# Canted spins and phase separation in a doped antiferromagnetic semiconductor

Donor electrons in an antiferromagnetic semiconductor gain energy by hopping between sites whose spins are parallel, while the exchange between the local spins favours antiparallel order. The problems below derive the compromise, a canted state, and then show that it is unstable.

**Model and conventions.**

- Classical local spins of length $S$ form two equivalent sublattices A and B, with angle $\theta$ between their directions, $0\le\theta\le\pi$. Temperature and applied field are zero, and there is no magnetic anisotropy.
- Each site has $z$ bonds to the other sublattice. Each bond is counted once and has energy $JS^2\cos\theta$ with $J>0$, so $\theta=\pi$ is favoured without carriers.
- There are $x$ conduction electrons per magnetic site. They hop with amplitude $-t$, $t>0$, and each is given the energy of the band bottom. The energy of filling higher band states is left out.
- The donor charge is taken to neutralise the electrons everywhere, so electrostatic energy is left out too.
- $E$ is the energy per magnetic site, and $q=\cos(\theta/2)$, so $0\le q\le 1$.

## Problem 1: What does an electron gain from canting?

On each site the electron spin is coupled to the local spin direction $\mathbf n$ by $-\Delta\,\mathbf n\cdot\boldsymbol\sigma$, with $\Delta>0$. Find the band bottom when $\Delta\gg zt$.

**Solution.** Put the net moment along the spin quantisation axis. The local directions are then tilted by $\pm\theta/2$ from it. Write $s=\sin(\theta/2)$. At zero wavevector, in the basis $(A\uparrow,A\downarrow,B\uparrow,B\downarrow)$,

$$
H=\begin{pmatrix}-\Delta q&-\Delta s&-zt&0\\-\Delta s&\Delta q&0&-zt\\-zt&0&-\Delta q&\Delta s\\0&-zt&\Delta s&\Delta q\end{pmatrix}.
$$

The states $(A\uparrow+B\uparrow)/\sqrt2$ and $(A\downarrow-B\downarrow)/\sqrt2$ couple only to each other. Their block is

$$
\begin{pmatrix}-(zt+\Delta q)&-\Delta s\\-\Delta s&zt+\Delta q\end{pmatrix},
$$

and its lower eigenvalue is

$$
\varepsilon=-\sqrt{(zt)^2+\Delta^2+2zt\,\Delta\,q}.
$$

The other block has the same form with $q\to-q$ under the root, so for $q\ge0$ its lower eigenvalue is not below $\varepsilon$.

At another wavevector, the sum of hopping terms between sublattices has modulus at most $zt$. Its phase can be absorbed into the B states, and the root grows with the modulus. Hopping within a sublattice, if present, also has its lowest energy at zero wavevector. Hence $\varepsilon$ marks the band bottom.

For $\Delta\gg zt$, expansion of the root gives

$$
\varepsilon\to-\Delta-zt\cos(\theta/2).
$$

The hopping between sublattices is reduced by the factor $\cos(\theta/2)$. In this limit, hopping within a sublattice connects parallel spins and adds an energy independent of $\theta$. That energy and $-\Delta$ are constants per electron. They are dropped below, because a term linear in $x$ changes neither the best angle nor the comparison of states with equal average $x$.

## Problem 2: Which angle has the lowest energy?

Write the total energy per site and minimise it.

**Solution.** A site has $z$ bonds, each shared by two sites, so

$$
E=\frac z2JS^2\cos\theta-zxt\cos(\theta/2).
$$

With $\cos\theta=2q^2-1$ this becomes

$$
E=zJS^2\left(q^2-\tfrac12\right)-zxt\,q .
$$

The derivative $\partial E/\partial q=2zJS^2q-zxt$ vanishes at

$$
\cos(\theta/2)=\frac{xt}{2JS^2}.
$$

The second derivative, $2zJS^2$, is positive, so this is the minimum as long as $q\le1$. The spins reach parallel alignment at

$$
x_c=\frac{2JS^2}{t}.
$$

For $0<x<x_c$ the state is canted, with $q=x/x_c$. For $x\ge x_c$ the minimum lies at the end point $q=1$.

The carrier gain is linear in $q$ and the exchange cost is quadratic. Any $x>0$ therefore produces some canting.

## Problem 3: How does the energy depend on doping?

Find $E(x)$, the chemical potential $\mu=dE/dx$ and the sign of the electronic compressibility.

**Solution.** Inserting the best $q$ gives, for $0\le x\le x_c$,

$$
E(x)=-\frac z2JS^2-\frac{z\,t^2x^2}{4JS^2}.
$$

For $x\ge x_c$, setting $q=1$ gives $E(x)=\frac z2JS^2-zxt$.

In the canted range

$$
\mu=-\frac{zt^2x}{2JS^2}=-zt\,\frac{x}{x_c},\qquad
\frac{d\mu}{dx}=-\frac{zt^2}{2JS^2}<0 .
$$

With carrier density $n$ proportional to $x$, the compressibility $\kappa=n^{-2}\,dn/d\mu$ is negative. Each added electron increases the alignment, which lowers the band bottom for all the others.

## Problem 4: Why does the uniform canted state break up?

Compare it with (a) a small density modulation and (b) a mixture of undoped and saturated regions. Leave out the energy of the boundaries between regions.

**Solution (a).** Let half the sites have doping $x+\delta$ and half $x-\delta$, both within the canted range. The average doping is unchanged, and

$$
\frac{E(x+\delta)+E(x-\delta)}2-E(x)=-\frac{zt^2\delta^2}{4JS^2}<0 .
$$

Even an arbitrarily small modulation lowers the energy.

**Solution (b).** Let a fraction $f$ of the sites have doping $x_c$ and the rest none. Electron conservation requires $f=x/x_c$. Since $E(x_c)-E(0)=-zJS^2$, the mixture has energy $E(0)-zJS^2f$, while the canted state has $E(0)-zJS^2f^2$. Separation therefore releases, per site,

$$
g=zJS^2\,f(1-f),
$$

which is positive for $0<x<x_c$.

Separation into undoped and saturated regions, the comparison made in (b), replaces the curved energy of the canted state by the straight line between its end points. Both energies are plotted against $x/x_c$, measured from $E(0)$ in units of $zJS^2$, so that no parameter values need to be chosen. The line lies below the curve everywhere between the end points, and the vertical gap, $g/(zJS^2)$, is widest at $x=x_c/2$.

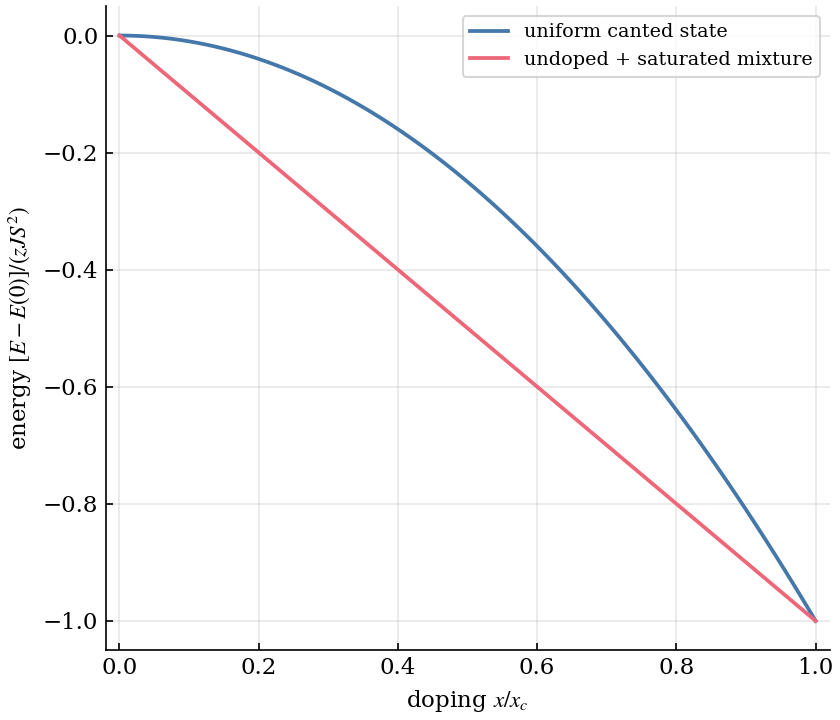

The density of the rich region need not stop at $x_c$. If it is $X\ge x_c$, the mixture has energy

$$
E(0)+x\left(\frac{zJS^2}{X}-zt\right),
$$

which falls as $X$ rises. The premises thus establish the instability but set no finite optimum for $X$. The choice $X=x_c$ gives a lower bound on the energy released by the best mixture.

## Problem 5: Apply the result to a model of n-doped EuTe

Treat the magnetic sites as an fcc lattice with an assumed cube edge $a=$ 0.66 nm and an assumed spin $S=$ 3.5. The assumed order has parallel spins within each (111) plane and opposite sublattices on successive planes. Further assumptions are $J=$ 0.02 meV for the exchange sum defined below, nearest-neighbour hopping $t=$ 50 meV, and $\Delta\gg zt$. The electron density is $n=$ 5 × 10¹⁹ cm⁻³. Find the canting and the energy released by separation.

**Solution.** First count the bonds. In units of $a/2$, the 12 nearest neighbours sit at $(\pm1,\pm1,0)$ and permutations. Six have coordinate sum $0$ and lie in the same (111) plane; six have sum $\pm2$ and lie in the adjacent planes. The six second neighbours, $(\pm2,0,0)$ and permutations, also lie in the adjacent planes.

So $z=6$ for hopping between sublattices. With exchange constants $J_1$ and $J_2$ for first and second neighbours, the exchange between sublattices is that of six bonds with $J=J_1+J_2$. Exchange within a plane does not depend on $\theta$.

The fcc cube holds four sites, so $x=na^3/4$. The formulas of Problems 2 to 4 then give:

| Quantity | Formula | Model value |
|---|---|---|
| Doping per site | $x=na^3/4$ | 0.00359 |
| Saturation doping | $x_c=2JS^2/t$ | 0.00980 |
| Saturation density | $4x_c/a^3$ | 1.36 × 10²⁰ cm⁻³ |
| Relative net moment | $\cos(\theta/2)=x/x_c$ | 0.367 |
| Angle between sublattices | $\theta$ | 137° |
| Chemical potential | $\mu=-zt\,x/x_c$ | −110 meV |
| Energy released per site | $g=zJS^2f(1-f)$ | 0.341 meV |

The doping lies below $x_c$, so the uniform solution is canted. Raising the electron density by one tenth would lower $\mu$ by a further 11.0 meV, which is the negative compressibility in terms of a Fermi level.

The uniform state is therefore unstable. In the comparison mixture, a fraction 0.367 of the sites is saturated at $x_c$ and the rest is undoped and antiferromagnetic. If the moments of all saturated regions are parallel, the mixture has an average moment per site of $fS=Sx/x_c$, equal to that of the canted state. The average moment alone therefore cannot distinguish these two states. The local carrier density can: it is $n$ everywhere in the canted state, but either zero or $4x_c/a^3$ in the mixture.